In a film bounded by two hard walls, an electron in a stationary state feels no net mean force. Let the potential energy rise uniformly with gradient $F$ from the near wall to the far wall, a distance $L$ away. The near wall then has to balance both the gradient and the push of the far wall:

$$S_{\text{near}}=F+S_{\text{far}}.$$

Each $S$ is the magnitude of a wall force, and also the rate at which the level rises when that wall is moved into the film with the potential held fixed. The figure shows $S_{\text{near}}$ for the numerically computed ground state at constant electron mass $m$; $S_{\text{far}}$ follows by subtraction.

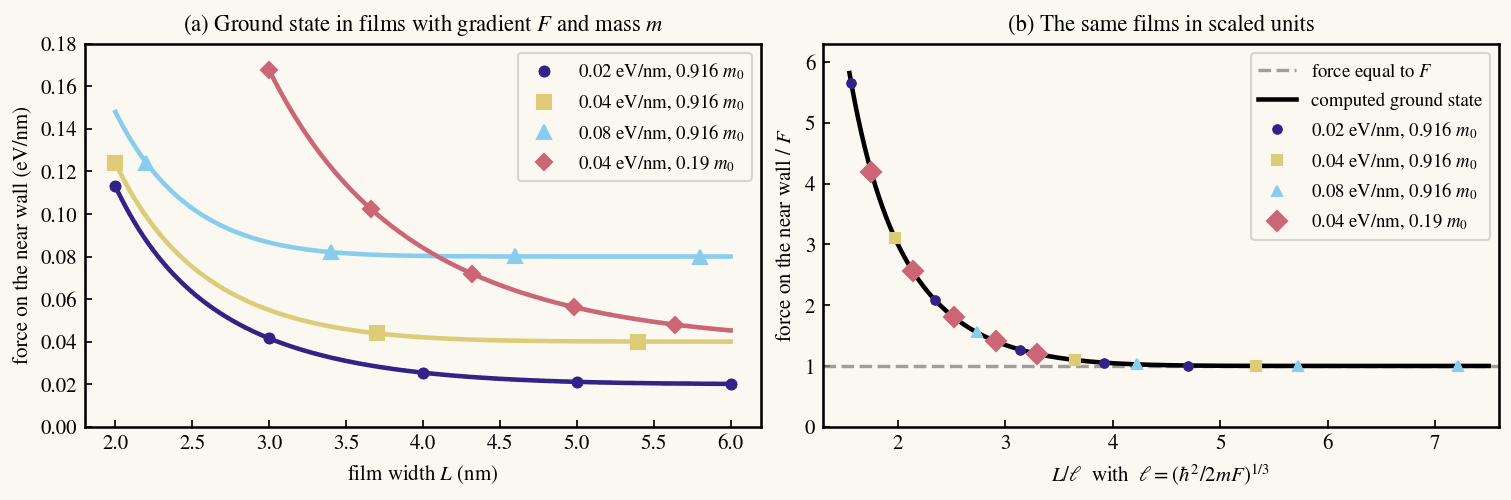

**Force on the far wall.** In panel (a), the salmon and light-blue curves cross near $L=4.1$ nm. The two films have the same near-wall force there, but their gradients differ by a factor of two. Subtracting $F=0.04$ eV/nm from the height of the crossing leaves about 0.04 eV/nm on the far wall of the salmon film. For the light-blue film, the same subtraction leaves a remainder too small to read.

Moving the far wall outward by 0.1 nm therefore lowers the salmon level by about 4 meV to first order, and leaves the light-blue level almost unchanged. A near-wall measurement at this width could not distinguish the films; a change of thickness at the far side would.

**Transfer to other films.** The Schrödinger equation with a uniform gradient contains one intrinsic length, $\ell=(\hbar^2/2mF)^{1/3}$, so all four films fall on the single curve of panel (b). The height of this curve above the dashed line is $S_{\text{far}}/F$. Where the curve reaches 2, the far wall carries a force equal to $F$, half that on the near wall. Call the abscissa of this point $x_2$. For the salmon film, $\ell=1.71$ nm, and $x_2\ell$ recovers the width at the crossing in panel (a).

The same reading serves a film that is not drawn. For $m=0.19\,m_0$ and $F=0.08$ eV/nm, with $\hbar^2/2m_0=0.0381$ eV nm²,

$$\ell=\left(\frac{0.0381}{0.19\times0.08}\right)^{1/3}\text{nm}=1.36\ \text{nm}.$$

At the width $L=1.36\,x_2$ nm, its far wall carries 0.08 eV/nm and its near wall twice as much.

**Use for rough interfaces.** The scattering rate from slow wall displacements varies as $S^2$, other factors being equal. At $x_2$, equal roughness on the two walls thus gives the far wall one quarter of the near wall's rate. This estimate covers wall displacement in a fixed potential only; at a real dielectric interface, image forces and polarization charges add to the perturbation.